# Stress response of stretched B2 NiAl is not symmetric: which matrix decides stability?

## Question

I have a static calculation of B2 NiAl pulled along [001]. The cell is homogeneous and tetragonal, its lateral stresses are relaxed to zero, and it stays tetragonal about [001]. I no longer have the record of the tension itself.

From this stretched state I imposed small extra strains without rotation and read the change of the Cauchy stress. Each entry is half the difference between the readings at $+e$ and $-e$, with $e$ = 0.005. Strains are measured from the stretched state, axis 3 is [001], and tension counts as positive. The values are made up for this exercise and rounded as such output would be.

| Imposed strain | Stress component | Change (GPa) |
|---|---|---|
| $\varepsilon_{11}=e$ | $\sigma_{11}$ | 0.96 |
| $\varepsilon_{11}=e$ | $\sigma_{22}$ | 0.64 |
| $\varepsilon_{11}=e$ | $\sigma_{33}$ | 0.44 |
| $\varepsilon_{33}=e$ | $\sigma_{11}$ | 0.55 |
| $\varepsilon_{33}=e$ | $\sigma_{33}$ | 0.41 |
| $\varepsilon_{23}=\varepsilon_{32}=e/2$ | $\sigma_{23}$ | 0.45 |
| $\varepsilon_{12}=\varepsilon_{21}=e/2$ | $\sigma_{12}$ | 0.24 |

Each entry has an independent standard uncertainty of 0.01 GPa, rounding included. The strains carry no error.

The third and fourth entries differ by far more than that. Can I still extract the elastic constants and the tension, and is the crystal stable if the applied Cauchy stress is held fixed?

## Answer

Yes to both. The asymmetry is the tension, and the symmetric part of your response matrix decides stability.

### What the readings measure

Take the stretched state as reference, with Cauchy stress $\sigma^0$. For a deformation gradient $F=1+\varepsilon$ with symmetric $\varepsilon$, let $\eta=(F^TF-1)/2$ be the Lagrangian strain. The elastic constants $C_{ijkl}$ of the stretched state are defined by the second Piola–Kirchhoff stress,

$$S_{ij}=\sigma^0_{ij}+C_{ijkl}\,\eta_{kl}+\dots$$

They are second derivatives of a strain energy per reference volume, so $C_{ijkl}=C_{klij}$. The Cauchy stress is $\sigma=FSF^T/\det F$. To first order in $\varepsilon$,

$$\sigma-\sigma^0=C\varepsilon+\varepsilon\sigma^0+\sigma^0\varepsilon-\sigma^0\,\mathrm{tr}\,\varepsilon .$$

Writing this as $\sigma_{ij}-\sigma^0_{ij}=B_{ijkl}\varepsilon_{kl}$ gives the Wallace tensor:

$$B_{ijkl}=C_{ijkl}+\tfrac12\left(\delta_{ik}\sigma^0_{jl}+\delta_{il}\sigma^0_{jk}+\delta_{jk}\sigma^0_{il}+\delta_{jl}\sigma^0_{ik}-2\sigma^0_{ij}\delta_{kl}\right).$$

Here the single nonzero stress component is $\sigma^0_{33}=s$. In Voigt notation, with $B_{13}=B_{1133}$ and $B_{31}=B_{3311}$,

$$B_{11}=C_{11},\quad B_{12}=C_{12},\quad B_{13}=C_{13},\quad B_{31}=C_{13}-s,$$
$$B_{33}=C_{33}+s,\quad B_{44}=C_{44}+\tfrac{s}{2},\quad B_{66}=C_{66}.$$

The last term of the tensor makes $B_{13}$ and $B_{31}$ unequal: stretching along axis 1 enlarges the area that carries the axial force.

### Inverting the data

Half-differences remove the even powers of $e$. I drop the cubic and higher odd powers, so each reading divided by $e$ is one component of $B$, with standard uncertainty $u=u_r/e$ = 2.0 GPa, where $u_r$ is the uncertainty of a reading. Seven readings then fix seven unknowns:

| Unknown | From the response | Value (GPa) | Standard uncertainty (GPa) |
|---|---|---|---|
| $s$ | $B_{13}-B_{31}$ | 22.0 | $\sqrt2\,u$ = 2.8 |
| $C_{11}$ | $B_{11}$ | 192.0 | $u$ = 2.0 |
| $C_{12}$ | $B_{12}$ | 128.0 | $u$ = 2.0 |
| $C_{13}$ | $B_{13}$ | 110.0 | $u$ = 2.0 |
| $C_{33}$ | $B_{33}-B_{13}+B_{31}$ | 60.0 | $\sqrt3\,u$ = 3.5 |
| $C_{44}$ | $B_{44}-(B_{13}-B_{31})/2$ | 79.0 | $\sqrt{3/2}\,u$ = 2.4 |
| $C_{66}$ | $B_{66}$ | 48.0 | $u$ = 2.0 |

The errors of the inferred constants are correlated. For instance, $B_{13}$ enters $C_{13}$ with a plus sign and $C_{33}$ with a minus sign, so their covariance is $-u^2$.

### The stability test

Let the load hold the Cauchy stress at $\sigma^0$, and deform the crystal along the straight path $F=1+t\varepsilon$, with $t$ from 0 to 1. The internal stress exceeds the applied one by $tB\varepsilon$ to first order, and the strain rate is $\varepsilon$ to leading order. The work needed beyond what the load supplies, per reference volume, is therefore

$$w=\tfrac12\,\varepsilon_{ij}B_{ijkl}\varepsilon_{kl}$$

to second order. Stability in the sense of Wang and Yip and of Morris and Krenn requires $w>0$ for every nonzero $\varepsilon$. The antisymmetric part of $B$ cancels in this sum, so $(B+B^T)/2$ must be positive definite.

Set $a=(\varepsilon_{11}+\varepsilon_{22})/2$, $d=(\varepsilon_{11}-\varepsilon_{22})/2$ and $b=\varepsilon_{33}$. Define

$$P=B_{11}+B_{12},\qquad m=\frac{B_{13}+B_{31}}2=C_{13}-\frac s2,\qquad M=B_{33}-\frac{2m^2}{P}.$$

Completing the square gives

$$2w=2P\left(a+\frac{m}{P}b\right)^2+Mb^2+2(C_{11}-C_{12})d^2+4B_{44}(\varepsilon_{23}^2+\varepsilon_{13}^2)+4B_{66}\varepsilon_{12}^2 .$$

So the conditions are $P>0$, $M>0$, $C_{11}>C_{12}$, $C_{44}+s/2>0$ and $C_{66}>0$. With $P>0$, the condition $M>0$ reads

$$(C_{33}+s)(C_{11}+C_{12})>2\left(C_{13}-\frac s2\right)^2 .$$

Your data give $P$ = 320.0 GPa, $C_{11}-C_{12}$ = 64.0 GPa, $B_{44}$ = 90.0 GPa and $B_{66}$ = 48.0 GPa, all positive. The remaining margin is $M$ = 20.7 GPa.

### How sure is that margin?

Propagate from the independent readings, not from the correlated constants. With $q=m/P$, the derivatives of $M$ are

- $1$ with respect to $B_{33}$,
- $-2q$ with respect to each of $B_{13}$ and $B_{31}$,
- $2q^2$ with respect to each of $B_{11}$ and $B_{12}$.

To first order in the errors,

$$u_M=u\sqrt{1+8q^2+8q^4}.$$

This gives $u_M$ = 2.7 GPa, so $M$ lies 7.6 standard uncertainties above zero. **The data place the crystal on the stable side for fixed Cauchy stress.**

### Two tempting wrong tests

**Testing $C$ instead of $B$.** The corresponding margin is $M_C=C_{33}-2C_{13}^2/P$. In terms of the readings it is $B_{33}-B_{13}+B_{31}-2B_{13}^2/P$, so with $p=C_{13}/P$

$$u_{M_C}=u\sqrt{2+(1+4p)^2+8p^4}.$$

The result is $M_C$ = -15.6 GPa with standard uncertainty 5.6 GPa: the opposite verdict. Positivity of $C$ is the test for a load that holds the second Piola–Kirchhoff stress fixed, which is not the load you asked about. Ignoring the covariance of $C_{33}$ and $C_{13}$ would remove the term $8p$ from under the root and give 4.5 GPa, which is too small.

The plot below shows $\varepsilon_{ij}B_{ijkl}\varepsilon_{kl}/b^2$, and the same form with $C$ in place of $B$, against $a/b$ for your data, with $d=0$ and no shear strain. The curve for $B$ stays above zero and has $M$ as its minimum. The curve for $C$ dips below zero and reaches its minimum $M_C$ at $a/b=-p$ = -0.34.

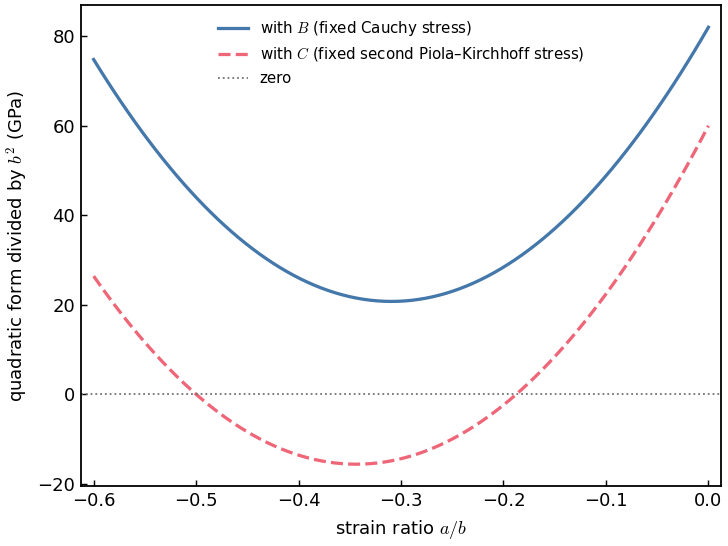

**Using $B$ without symmetrizing.** Replacing $m^2$ by $B_{13}B_{31}=m^2-s^2/4$ raises the margin by $s^2/(2P)$ = 0.76 GPa. The margin $M$ is already positive, so the verdict here survives the slip. But the shift is positive for any nonzero $s$ when $P>0$, so this version can pass a state in which some strain already has $w<0$.